# Equal line and space at fixed pitch, and the floor under the resistance-capacitance product

## 1. Result

Long parallel lines of width $w$ and thickness $t$ repeat at pitch $p$. Each line sees its neighbours across a space $p-w$ and a grounded plane at distance $h$ above and below. With parallel-plate capacitances, the product of resistance per length $r$ and capacitance per length $c$ is

$$rc = 2\rho\varepsilon\left[\frac{1}{ht}+\frac{1}{w(p-w)}\right].$$

- At fixed $p$, $t$, $h$ it is least at $w=p/2$: equal line and space.
- For every finite $t$ and $h$ it stays above $8\rho\varepsilon/p^2$.
- It tends to this floor when $w=p/2$ and $t\to\infty$ at fixed $h$.

## 2. Premises and conventions

1. Cross-sections are rectangular. The whole area $wt$ conducts, with uniform current density.
2. The resistivity $\rho$ does not depend on $w$ or $t$.
3. One linear, uniform, lossless dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills the space between conductors.
4. Neighbours and planes are held at zero potential along their whole length. Section 9 changes this for the neighbours.
5. Capacitance is counted between facing surfaces, with a uniform field in each gap. Section 7 drops this premise for the floor.
6. Inductance and leakage are left out.

Conventions: SI units. $r$ is in Ω/m, $c$ in F/m, so $rc$ is in s/m². Time is $\tau$, because $t$ is the thickness. The space is $s=p-w$, with $0<w<p$. The aspect ratio is $a=t/w$.

## 3. Why the product $rc$ sets the delay

A line of length $L$ starts at zero potential. At $\tau=0$ an ideal source puts $V_0$ on the end $x=0$. The end $x=L$ is open.

Define the delay at $x$ as the area between final and actual voltage, divided by $V_0$:

$$T(x)=\int_0^\infty\left[1-\frac{V(x,\tau)}{V_0}\right]d\tau .$$

**Step 1: voltage drop.** Ohm's law between the source and $x$ gives, for the current $i$,

$$V_0-V(x,\tau)=\int_0^x r\,i(x',\tau)\,dx'.$$

**Step 2: total charge.** The line ends at $V_0$ everywhere. The far end is open, so all charge finally stored beyond $x'$ has passed through $x'$:

$$\int_0^\infty i(x',\tau)\,d\tau=c\,(L-x')\,V_0 .$$

**Step 3: combine.** Integrate step 1 over time, exchange the order of integration and insert step 2:

$$V_0T(x)=\int_0^x rc\,(L-x')V_0\,dx'
\quad\Rightarrow\quad
T(x)=rc\left(Lx-\frac{x^2}{2}\right).$$

At the far end

$$\boxed{T(L)=\tfrac{1}{2}\,rc\,L^2 .}$$

At fixed length, minimising this delay means minimising $rc$. The cross-section enters through $rc$ alone.

## 4. The product

**Resistance.** Uniform current through the area $wt$ gives

$$r=\frac{\rho}{wt}.$$

**Capacitance to the planes.** Put the line at $V$. The field in the gap above is $V/h$. By Gauss's law the top face carries the surface charge $\varepsilon V/h$, hence the charge per length $\varepsilon wV/h$. The bottom face carries the same. Together:

$$c_{\rm planes}=\frac{2\varepsilon w}{h}.$$

**Capacitance to the neighbours.** The field in each side gap is $V/(p-w)$, over a face of height $t$. Two sides give

$$c_{\rm side}=\frac{2\varepsilon t}{p-w}.$$

**Product.** All these conductors are at zero potential, so the charges add, and

$$rc=\frac{\rho}{wt}\left[\frac{2\varepsilon w}{h}+\frac{2\varepsilon t}{p-w}\right]
=2\rho\varepsilon\left[\frac{1}{ht}+\frac{1}{w(p-w)}\right].$$

Two cancellations carry the result:

- In the plane term $w$ cancels. A wider line lowers $r$ and raises $c_{\rm planes}$ by the same factor.
- In the side term $t$ cancels. A thicker line lowers $r$ and raises $c_{\rm side}$ by the same factor.

Width therefore acts on the side term, thickness on the plane term.

## 5. Best width at fixed pitch

Hold $p$, $t$ and $h$ fixed. The width appears in $w(p-w)$ alone. Complete the square:

$$w(p-w)=\frac{p^2}{4}-\left(w-\frac p2\right)^2\le\frac{p^2}{4},$$

with equality at $w=p/2$ and nowhere else. The reciprocal is then least, so

$$w=p-w=\frac p2,\qquad
(rc)_{\min}=2\rho\varepsilon\left[\frac1{ht}+\frac4{p^2}\right].$$

The best width contains neither $t$, $h$, $\rho$ nor $\varepsilon$.

**Cost of a wrong width.** Write $w=\tfrac p2(1+z)$ with $|z|<1$. Then $w(p-w)=\tfrac{p^2}{4}(1-z^2)$. With the abbreviation

$$\eta=\frac{p^2}{4ht}$$

the relative rise above the minimum is

$$\frac{rc}{(rc)_{\min}}-1
=\frac{\eta+\frac{1}{1-z^2}}{1+\eta}-1
=\frac{z^2}{(1-z^2)(1+\eta)} .$$

It is even in $z$: a line too wide and a line too narrow by the same amount cost the same. The leading term is quadratic, so a small width error has no first-order effect on $rc$.

## 6. The floor

Both terms in the bracket are positive, and section 5 bounds the second from below. For all allowed $w$ and all finite $t$, $h$:

$$rc>\frac{2\rho\varepsilon}{w(p-w)}\ge\frac{8\rho\varepsilon}{p^2}\equiv K_\infty .$$

At equal line and space

$$rc=K_\infty(1+\eta),\qquad \eta=\frac{p^2}{4ht}.$$

At fixed $h$, $\eta\to0$ as $t\to\infty$. The floor is thus approached as closely as desired but not reached: it is the greatest lower bound.

**In terms of aspect ratio.** At $w=p/2$ the thickness is $t=ap/2$, so

$$\eta=\frac{p}{2ah}.$$

Added aspect ratio reduces $\eta$ and leaves $K_\infty$ untouched.

**Return on thickness.** Since $\eta\propto1/t$,

$$\frac{d\ln(rc)}{d\ln t}=-\frac{\eta}{1+\eta}.$$

The magnitude falls as $t$ grows. To bring the excess down to a chosen value $\eta$ takes the thickness $t=p^2/(4\eta h)$, so halving the excess doubles the thickness.

**Reading from the capacitance.** At equal line and space the side share of the capacitance is

$$\frac{c_{\rm side}}{c}=\frac{t/(p/2)}{(p/2)/h+t/(p/2)}=\frac{1}{1+\eta},
\qquad\text{hence}\qquad rc=\frac{K_\infty}{c_{\rm side}/c}.$$

The nearer this share is to 1, the less is left to gain from thickness.

**Delay at the floor.** Inserting $K_\infty$ into section 3 gives

$$T_\infty=4\rho\varepsilon\left(\frac Lp\right)^2 .$$

If $L$ and $p$ shrink by the same factor at fixed $\rho$ and $\varepsilon$, $T_\infty$ stays the same. If $L$ is kept and $p$ is halved, it rises fourfold.

## 7. The floor without the parallel-plate premise

Drop premise 5 and let $\phi$ be the full electrostatic potential, with fringing fields. The line is at $V$; neighbours and planes are at 0. The capacitance per length $c_{\rm full}$ follows from the field energy per length:

$$\tfrac{1}{2}\,c_{\rm full}V^2=\tfrac{1}{2}\,\varepsilon\int|\nabla\phi|^2\,dA .$$

**Step 1.** The integrand is non-negative. Keep the four rectangles between facing surfaces and discard the rest of the area. They do not overlap.

**Step 2.** In the upper rectangle, of width $w$ and height $h$, the potential changes by $V$ along each vertical line. The Cauchy–Schwarz inequality gives

$$V^2=\left(\int_0^h\frac{\partial\phi}{\partial y}\,dy\right)^2
\le h\int_0^h\left(\frac{\partial\phi}{\partial y}\right)^2dy .$$

The energy integral over this rectangle is therefore at least $wV^2/h$. The lower rectangle gives the same bound. Each side rectangle, crossed horizontally, gives at least $tV^2/(p-w)$.

**Step 3.** Add the four bounds:

$$c_{\rm full}\ge2\varepsilon\left[\frac wh+\frac t{p-w}\right].$$

Multiplication by $r$ and the inequality of section 6 give

$$r\,c_{\rm full}>\frac{8\rho\varepsilon}{p^2}.$$

Fringing fields cannot take the product below the floor. The position $w=p/2$ of the minimum, in contrast, was derived with premise 5.

## 8. Two other constraints

**Fixed aspect ratio instead of fixed thickness.** Let $t=aw$ with $a$ and $h$ fixed, and put $b=ah$. Now thickness grows with width, and the quantity to minimise is

$$f(w)=\frac1{bw}+\frac1{w(p-w)} .$$

Its derivative is

$$f'(w)=\frac1{w^2}\left[\frac{2w-p}{(p-w)^2}-\frac1b\right].$$

The first term in the bracket has the derivative $2w/(p-w)^3>0$. It rises from $-1/p$ at $w\to0$ without bound as $w\to p$. So $f'$ changes sign once, from negative to positive, and $f$ has a single minimum. With $s=p-w$ the condition reads

$$w-s=\frac{s^2}{b}\;\Rightarrow\; s^2+2bs-bp=0\;\Rightarrow\;
s=\sqrt{b^2+bp}-b .$$

From $w-s=s^2/b>0$ follows $s<w$: the best line is wider than the space. As $a\to\infty$,

$$s=\frac{bp}{\sqrt{b^2+bp}+b}\to\frac p2 ,$$

and equal line and space returns. The floor $K_\infty$ is unchanged, because section 6 covers all pairs $w$, $t$.

**Fixed level height.** Let $H=t+h$ be fixed, so that added metal thickness is taken from the dielectric. Then

$$ht=t(H-t)\le\frac{H^2}{4},$$

with equality at $t=h=H/2$. Together with $w=p/2$,

$$(rc)_{\min}=8\rho\varepsilon\left(\frac1{p^2}+\frac1{H^2}\right).$$

Under this constraint, thickness beyond $H/2$ raises $rc$. Approaching $K_\infty$ then requires a larger $H$.

## 9. Switching neighbours

Return to premise 5 and change premise 4. Let all lines be identical, in an infinite array, and start at zero potential. The side charge per length depends on the voltage difference to the neighbours, $V-V_n$.

- **Neighbours held:** $V_n=0$. The side term has weight $k=1$.
- **Alternating steps $+V_0$, $-V_0$:** a shift by one pitch combined with a sign change maps the array onto itself. Hence $V_n=-V$ at every $x$ and $\tau$, the difference is twice $V$, and $k=2$.
- **Equal steps on all lines:** a shift by one pitch maps the array onto itself. Hence $V_n=V$, and $k=0$.

In each case

$$rc_{\rm eff}=2\rho\varepsilon\left[\frac1{ht}+\frac{k}{w(p-w)}\right].$$

For $k=1$ and $k=2$ the best width is $p/2$ and the floor is $kK_\infty$. For $k=0$ the width drops out and the floor is zero. The floor is thus a property of the side coupling.

## 10. Illustration: a model metal line at 80 nm pitch

**Inputs.** The pitch is $p=$ 80 nm, the thickness $t=$ 80 nm, the distance to each plane $h=$ 80 nm and the length $L=$ 0.1 mm. For the metal an assumed resistivity $\rho=$ 40 Ω nm is used, for the dielectric an assumed relative permittivity $\varepsilon_r=$ 3.0. The results below are therefore those of the model.

**Equal line and space.** The width and the space are 40 nm each, the aspect ratio is 2.0. Then

- $r=\rho/(wt)=$ 1.25 × 10⁷ Ω/m,
- $c=2\varepsilon[w/h+t/(p-w)]=$ 1.33 × 10⁻¹⁰ F/m,
- $rc=$ 1.66 ns/mm².

**Floor.** $K_\infty=8\rho\varepsilon/p^2=$ 1.33 ns/mm². The excess is $\eta=p^2/(4ht)=$ 0.250, and $K_\infty(1+\eta)$ reproduces the product of $r$ and $c$.

**Thicker lines**, at the same $w$, $p$ and $h$:

| $t$ (nm) | $a$ | $r$ (Ω/m) | $c$ (F/m) | $rc$ (ns/mm²) | $rc/K_\infty$ |
|---|---|---|---|---|---|
| 80 | 2.0 | 1.25 × 10⁷ | 1.33 × 10⁻¹⁰ | 1.66 | 1.250 |
| 160 | 4.0 | 6.25 × 10⁶ | 2.39 × 10⁻¹⁰ | 1.49 | 1.125 |
| 320 | 8.0 | 3.12 × 10⁶ | 4.52 × 10⁻¹⁰ | 1.41 | 1.062 |

The first doubling of thickness halves $r$, multiplies $c$ by 1.80 and lowers $rc$ by 10 %.

**Wrong width.** At the original thickness, a line of 30 nm or 50 nm has $|z|=1/4$. Its $rc$ lies 5.33 % above the minimum.

All three curves of $rc$ against $w$ are lowest at equal line and space, and greater thickness shifts the whole curve down without moving its minimum; only the limit $t\to\infty$ touches the floor $K_\infty$. The curves are drawn for $t=$ 80 nm, $t=$ 160 nm and this limit, with $p=$ 80 nm, $h=$ 80 nm, $\rho=$ 40 Ω nm and $\varepsilon_r=$ 3.0 held fixed.

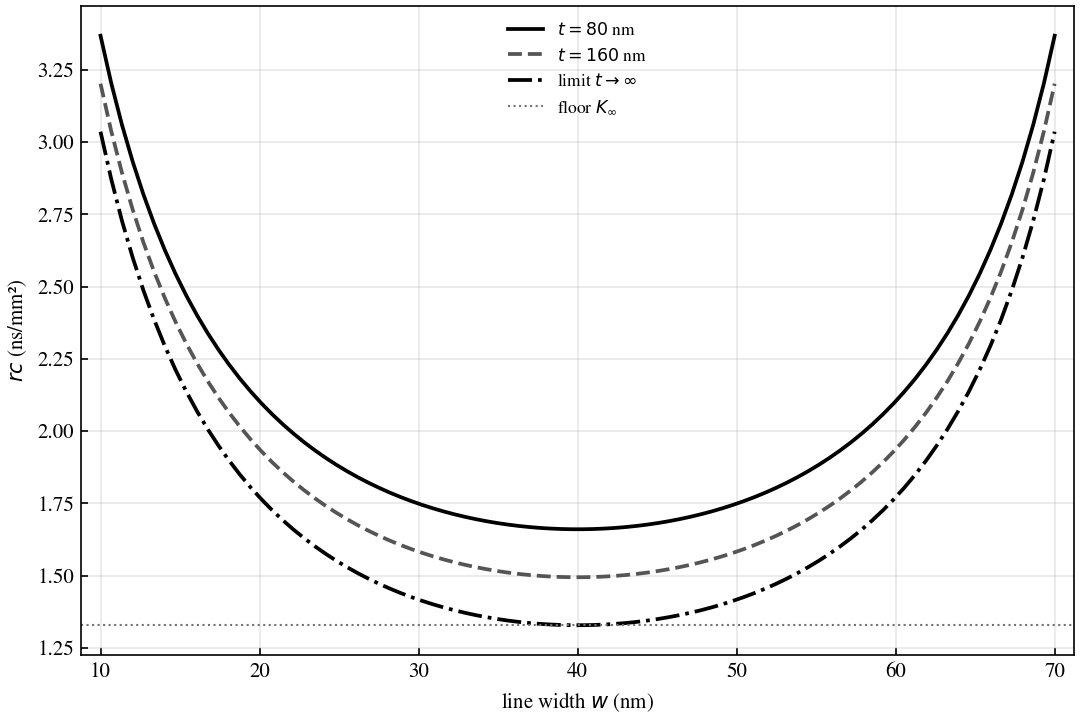

**Fixed aspect ratio.** If $a=$ 2.0 is held instead of $t$, the best width is 44.0 nm, with a space of 36.0 nm. The product is then 1.64 ns/mm², below the value at equal line and space and above the floor.

**Delay.** With neighbours held, the original line has $T(L)=\tfrac{1}{2}\,rc\,L^2=$ 8.30 ps. With neighbours stepping in opposition it has 14.9 ps. For held neighbours at this pitch, length, resistivity and permittivity, no choice of width and thickness brings the delay below $T_\infty=4\rho\varepsilon(L/p)^2=$ 6.64 ps.